# Half-dissociation temperature of donor–acceptor pairs

A positively charged interstitial metal atom and a negatively charged substitutional acceptor attract each other and can form a pair. The problems below find the temperature at which half of the metal is paired in thermal equilibrium, and then evaluate it for a model of Fe–B pairs in boron-doped silicon.

**Premises**

- The acceptors are fixed, and their density is $N_A$. The density of interstitial sites is $N_s$.
- Each acceptor has $Z$ equivalent pair sites. The acceptors are far enough apart that no site belongs to two of them.
- An unpaired metal atom has energy 0, and a paired one has energy $-E_b$ with $E_b>0$. Binding acts at the pair sites alone.
- Each acceptor binds at most one metal atom.
- All unpaired metal is in one charge state. Pairing changes neither the vibrational entropy nor the number of internal electronic states.

Temperatures $T$ are absolute, $k$ is the Boltzmann constant and $\ln$ is the natural logarithm. The zero of the Celsius scale is at 273.15 K.

## Problem 1: Counting the sites

The host is modelled as a diamond lattice with cubic lattice parameter $a$, and the metal occupies tetrahedral interstitial sites. Find $N_s$ and the number $Z$ of such sites nearest to a substitutional acceptor.

**Solution.** Measure coordinates in units of $a/4$, with a host atom at the origin. The lattice points are then integer triples $(x,y,z)$ of four kinds:

| Kind of point | Coordinates | $x+y+z$ divided by 4 leaves |
|---|---|---|
| host atom | all even | 0 |
| host atom | all odd | 3 |
| tetrahedral site | all even | 2 |
| tetrahedral site | all odd | 1 |

The cubic cell contains the triples with coordinates from 0 to 3. Among the eight all-even triples, four are tetrahedral sites. Among the eight all-odd triples, four more are. Hence

$$N_s=\frac{8}{a^3}.$$

Put the acceptor at the origin. The nearest all-odd triples have coordinates $\pm1$ and lie at the distance $\sqrt3$. The condition on the sum selects

$$(-1,-1,-1),\quad(-1,1,1),\quad(1,-1,1),\quad(1,1,-1).$$

The nearest all-even tetrahedral sites are of the type $(\pm2,0,0)$, at the larger distance 2. The nearest shell therefore has $Z=4$ sites, at the distance $\sqrt3\,a/4$. An acceptor on the other host sublattice has the inverted arrangement and the same $Z$.

## Problem 2: The paired fraction for dilute metal

Let the metal be so dilute that each metal atom is distributed over the sites as if it were alone. Find the probability $p$ that it is paired.

**Solution.** In a crystal of volume $V$ there are $ZN_AV$ pair sites and $(N_s-ZN_A)V$ other sites. Each pair site has the Boltzmann weight $e^{E_b/kT}$, and each other site has the weight 1. The paired share of the total weight is

$$p=\frac{ZN_A\,e^{E_b/kT}}{ZN_A\,e^{E_b/kT}+N_s-ZN_A}.$$

The volume cancels. With the fraction of sites that are pair sites,

$$r=\frac{ZN_A}{N_s},$$

this becomes

$$p=\frac{1}{1+\rho\,e^{-E_b/kT}},\qquad \rho=\frac{1-r}{r}.$$

Here $\rho$ is the number of other sites per pair site. As $T\to\infty$ the energy ceases to matter and $p\to r$, the value for random placement.

## Problem 3: The temperature of equal shares

Find the temperature at which $p=1/2$, and simplify it for dilute acceptors, $r\ll1$.

**Solution.** Setting $p=1/2$ requires $\rho\,e^{-E_b/kT}=1$, so

$$T_1=\frac{E_b}{k\ln\rho}=\frac{E_b}{k\ln\!\left(\dfrac{N_s}{ZN_A}-1\right)}.$$

A positive finite solution needs $\rho>1$, which means $r<1/2$. For $r\ll1$ the 1 in the bracket drops out against $N_s/(ZN_A)$:

$$\boxed{T_{1/2}=\frac{E_b}{k\ln\!\left(\dfrac{N_s}{ZN_A}\right)}}$$

To find the cost of this step, write $\ln\rho=\ln(1/r)+\ln(1-r)$. Then

$$\frac{T_1}{T_{1/2}}-1=\frac{-\ln(1-r)}{\ln(1/r)+\ln(1-r)}\simeq\frac{r}{\ln(1/r)}.$$

The simplified temperature is therefore slightly too low, by a relative amount that vanishes with $r$.

The boxed result can be rearranged as $E_b=T_{1/2}\,k\ln(N_s/ZN_A)$. The left side is the energy gained by pairing. The right side is the temperature times the configurational entropy lost when the atom gives up the many other sites for the few pair sites. Half-dissociation is the balance of the two.

## Problem 4: The width of the transition

Express $p$ through $T_1$. Find its slope at $T_1$ and the temperature at which a chosen fraction $p$ is paired.

**Solution.** Problem 3 gives $\rho=e^{E_b/kT_1}$. Inserting this into the paired fraction yields

$$p(T)=\frac{1}{1+\exp\!\left[\dfrac{E_b}{k}\left(\dfrac1{T_1}-\dfrac1T\right)\right]}.$$

Call the exponent $y$. At $T_1$ we have $y=0$, $dp/dy=-1/4$ and $dy/dT=E_b/(kT_1^2)$, so

$$\left.\frac{dp}{dT}\right|_{T_1}=-\frac{E_b}{4kT_1^2}.$$

The sign shows that heating dissociates pairs. Solving $p(T)$ for the temperature gives

$$\frac1{T_p}=\frac1{T_1}-\frac{k}{E_b}\ln\frac{1-p}{p}.$$

For $p=9/10$ the logarithm is $-\ln9$, and for $p=1/10$ it is $+\ln9$. These two temperatures lie symmetrically about $T_1$ on a scale of $1/T$, and not on a scale of $T$.

## Problem 5: The effect of doping

For dilute acceptors, find how $T_{1/2}$ changes when $N_A$ is raised tenfold.

**Solution.** The inverse of the boxed result is

$$\frac1{T_{1/2}}=\frac{k}{E_b}\left[\ln\frac{N_s}{Z}-\ln N_A\right].$$

It is linear in $\ln N_A$. A tenfold increase of $N_A$ lowers $1/T_{1/2}$ by $k\ln10/E_b$, so the half-dissociation temperature rises. For a small change, differentiation gives

$$\frac{dT_{1/2}}{d\ln N_A}=\frac{kT_{1/2}^2}{E_b}.$$

More acceptors offer more pair sites. A higher temperature is then needed before the other sites take half of the metal.

## Problem 6: Metal that is no longer dilute

Let the total metal density be $N_M<2N_A$. Include the acceptors that are already occupied, and find the new half-dissociation temperature.

**Solution.** Let $N_P$ be the density of pairs, and let $S=N_s-ZN_A$ be the density of sites next to no acceptor. Three choices fix an arrangement: which acceptors are occupied, which of the $Z$ sites each pair uses, and where the unpaired metal sits. In a volume $V$ the number of arrangements is

$$W=\binom{N_AV}{N_PV}\,Z^{N_PV}\binom{SV}{(N_M-N_P)V}.$$

Equilibrium maximises $\ln W+N_PVE_b/kT$. For a large crystal, Stirling's formula turns the derivative with respect to $N_PV$ into

$$\frac{E_b}{kT}+\ln Z+\ln\frac{N_A-N_P}{N_P}+\ln\frac{N_M-N_P}{S-N_M+N_P}=0.$$

The left side falls steadily as $N_P$ grows, so the stationary point is the maximum. Rearranged, it is the law of mass action:

$$\frac{N_P\,(S-N_M+N_P)}{(N_A-N_P)(N_M-N_P)}=Z\,e^{E_b/kT}.$$

Half of the metal is paired when $N_P=N_M/2$. The factors $N_P$ and $N_M-N_P$ then cancel, and

$$T_M=\frac{E_b}{k\ln\!\left[\dfrac{N_s-ZN_A-N_M/2}{Z\,(N_A-N_M/2)}\right]}.$$

For $N_M\to0$ this returns $T_1$ of Problem 3. For $r<1/2$ we have $S>ZN_A\ge N_A$, and the fraction in the bracket then grows with $N_M$. Added metal therefore lowers the half-dissociation temperature, because the pairs already formed use up acceptors.

## Problem 7: Fe–B pairs in boron-doped silicon

A model crystal contains 10¹⁵ boron atoms per cm³, all of them ionised acceptors. Its lattice parameter is assumed to be 0.54 nm, and the Fe–B binding energy is assumed to be 0.6 eV. Iron occupies the tetrahedral sites of Problem 1.

1. Find the half-dissociation temperature for dilute iron.
2. Find the range over which the pairs dissociate, and the unpaired fraction at 300 K.
3. Find the effect of doping and of the iron density.

**Solution, part 1.** The site density is $N_s=8/a^3$, or 5.08 × 10²² cm⁻³. With $Z=4$,

- the number of interstitial sites per pair site, $N_s/(ZN_A)$, is 1.27 × 10⁷;
- its natural logarithm is 16.36;
- the ratio $E_b/k$ is 6963 K.

Dividing the last value by the logarithm gives

**$T_{1/2}$ = 426 K, or 153 °C.**

Keeping the 1 in the bracket of Problem 3 raises this by 2.0 × 10⁻⁶ K, so the dilute-acceptor form serves here.

The result is proportional to the assumed binding energy. Each additional meV of $E_b$ raises $T_{1/2}$ by 0.71 K. The temperature found is therefore a property of this model, with its assumed $E_b$ and $a$.

**Solution, part 2.** Problem 4 gives these equilibrium values:

| Paired fraction | Temperature (K) |
|---|---|
| 9/10 | 375 |
| 1/2 | 426 |
| 1/10 | 492 |

At 300 K the unpaired fraction is

$$1-p=\frac{1}{1+\exp\!\left[\dfrac{E_b}{k}\left(\dfrac1T-\dfrac1{T_1}\right)\right]},$$

which equals 0.00106. These are equilibrium fractions. The time needed to reach them does not enter the calculation.

**Solution, part 3.** With the same $E_b$, $Z$ and $N_s$, and with dilute iron, the boxed formula gives:

| Boron density (cm⁻³) | $T_{1/2}$ (K) |
|---|---|
| 10¹⁴ | 373 |
| 10¹⁵ | 426 |
| 10¹⁶ | 495 |

The two steps in temperature are unequal, while the two steps in $1/T_{1/2}$ are equal, as Problem 5 requires.

How does doping change the way the pairs dissociate on heating? The plot shows the equilibrium paired fraction $p(T)$ of dilute iron for the three boron densities of the table, with $E_b$ = 0.6 eV and $a$ = 0.54 nm held fixed. With more boron the curve crosses one half at a higher temperature, and its fall is spread over a wider range.

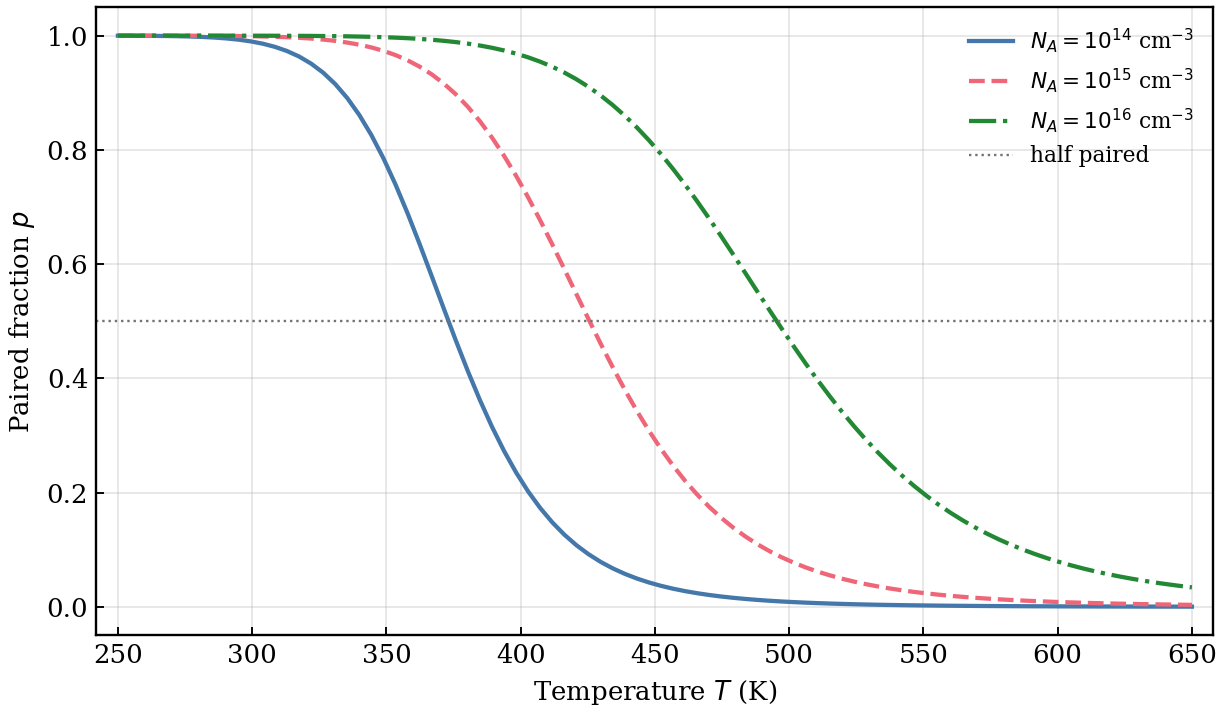

Now return to 10¹⁵ boron atoms per cm³ and apply Problem 6. An iron density of 10¹² cm⁻³ lowers the half-dissociation temperature by 0.013 K. An iron density of 5 × 10¹⁴ cm⁻³ lowers it by 7.4 K, to 418 K. In the first case the dilute-metal formula reproduces the full result to within a tenth of a kelvin. In the second case the occupied acceptors have to be counted.